In the bond-orbital model of tetrahedral compounds, a bond is a two-level problem: one hybrid orbital on each atom, facing each other. Two energies describe it. The covalent energy $V_2$ is the strength of the coupling between the hybrids, and the polar energy $V_3$ is half the difference between their energies. The polarity

$$\alpha_p=\frac{V_3}{W},\qquad W=\sqrt{V_2^2+V_3^2},$$

is the probability of finding a bond electron on the atom with the deeper hybrid, minus that of finding it on the other. It runs from 0 for equal sharing to 1 for complete transfer.

Two simpler expressions are in use. For weakly polar bonds, $\alpha_p\approx V_3/V_2$; for strongly polar ones, $\alpha_p\approx 1-V_2^2/(2V_3^2)$. Their appeal is that they show directly how polarity responds to the atoms and to the coupling. Their errors depend only on the ratio $V_3/V_2$.

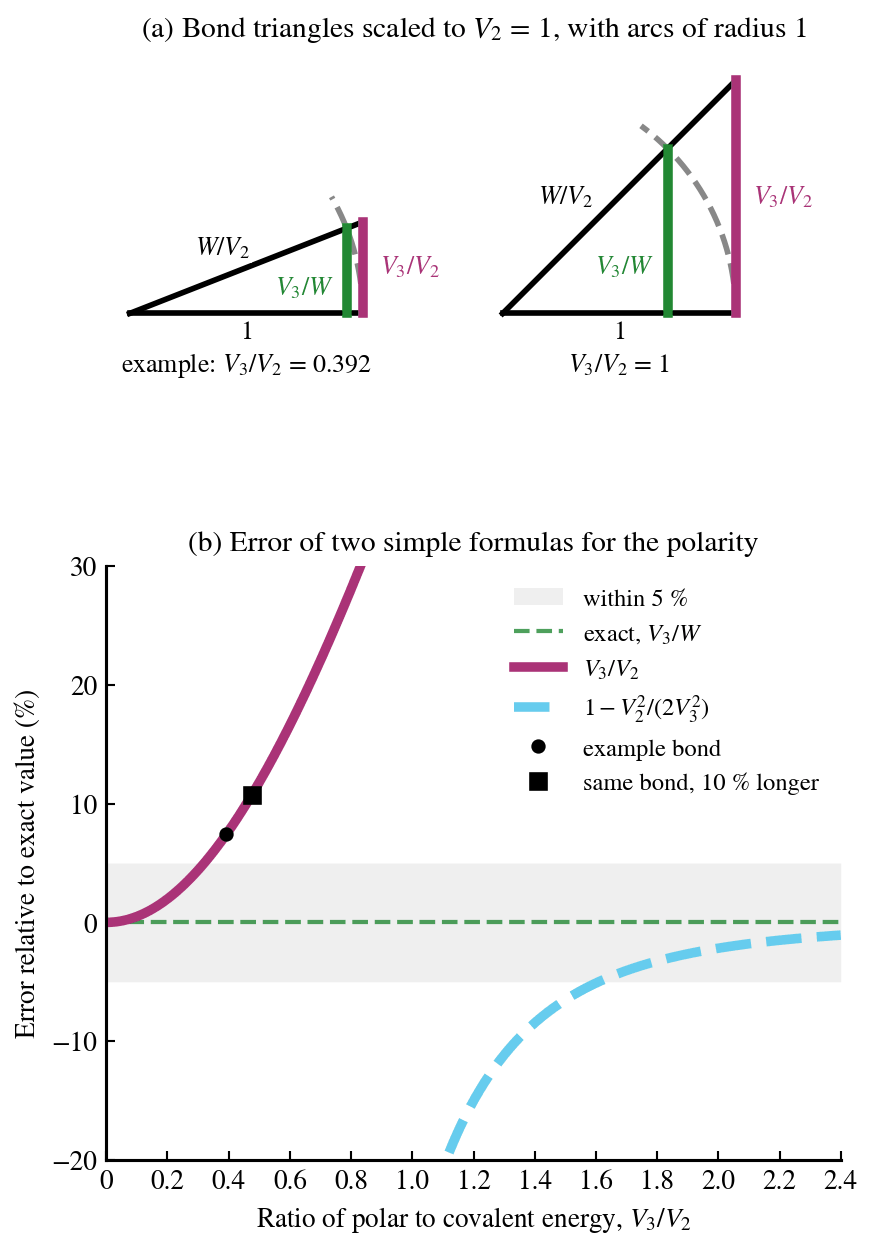

**The error as a length.** In panel (a), each triangle has a base of length 1, so its magenta side is the weakly polar formula and its sloping side is $W/V_2$. The arc cuts the sloping side at distance 1 from the left corner, and the green line dropped from that point has the height of the exact polarity. The magenta and green heights are in the ratio $W/V_2$. The relative error is therefore

$$\frac{V_3/V_2}{V_3/W}-1=\frac{W}{V_2}-1,$$

which is the short piece of the sloping side that projects beyond the arc. It is always positive, so the formula always overestimates. In the left triangle the piece is a small stub. In the right one it has grown to $\sqrt2-1$, an error of 41%, which lies above the top of panel (b).

For small ratios the piece has the length $\tfrac12(V_3/V_2)^2$. This is why the magenta curve in panel (b) starts flat and then climbs steeply: halving the ratio cuts the error to about a quarter.

**Range for the value.** With a tolerance of 5%, the weakly polar formula serves until the magenta curve leaves the grey band. The condition $W/V_2=1.05$ puts this point at $V_3/V_2=\sqrt{1.05^2-1}=0.32$. The strongly polar formula becomes acceptable where the blue dashed curve enters the band from below, at a ratio about five times as large. Between the two crossings, for polarities from about 0.30 to 0.85, neither formula meets the tolerance and the square root is needed.

The black circle, an example with round parameters that represents no particular material, falls in this gap. The square is the same bond stretched by 10%, on the assumption that $V_2$ varies as the inverse square of the bond length while $V_3$ stays fixed. The ratio then grows by a factor of $1.1^2=1.21$, and the bond moves further from the range of the weakly polar formula.

**Range for a trend.** A formula that gives acceptable values can still give poor changes. Differentiating with respect to $V_3/V_2$ shows that the weakly polar formula exaggerates the slope of the polarity by the factor $(W/V_2)^3$. To find it for the example, read the height of the black circle as a fraction, add 1 and cube the result: the slope is too large by about a quarter. Over the whole step from circle to square, the formula predicts a rise in polarity of 0.082, whereas the exact rise is 0.064. The predicted change is thus about 30% too large, although neither marker shows an error of that size.

For small errors, cubing means multiplying by three. A slope good to 5% therefore requires a value good to about 1.6%, a much narrower part of the magenta curve.

The strongly polar formula exaggerates the slope too, by the factor $(W/V_3)^3$. At the right edge of panel (b), where its value is only about 1% low, this factor is still $(2.6/2.4)^3=1.27$.

| Required to within 5% | $\alpha_p\approx V_3/V_2$ | $\alpha_p\approx1-V_2^2/(2V_3^2)$ |
|---|---|---|
| Polarity | $V_3/V_2\le0.32$ | $V_3/V_2\ge1.61$ |
| Slope of polarity against $V_3/V_2$ | $V_3/V_2\le0.18$ | $V_3/V_2\ge5.5$ |

These ranges measure each formula against the exact solution for a single bond. Atomic charges in a crystal also depend on the coupling of bonds to neighbouring antibonds, so a polarity accurate to 5% does not guarantee a charge of the same accuracy. Within the single-bond model, the choice follows from the ratio and the purpose: a bond with $V_3/V_2=0.25$, for example, may be assigned a polarity by simple division, but its response to stretching should be calculated from the full expression.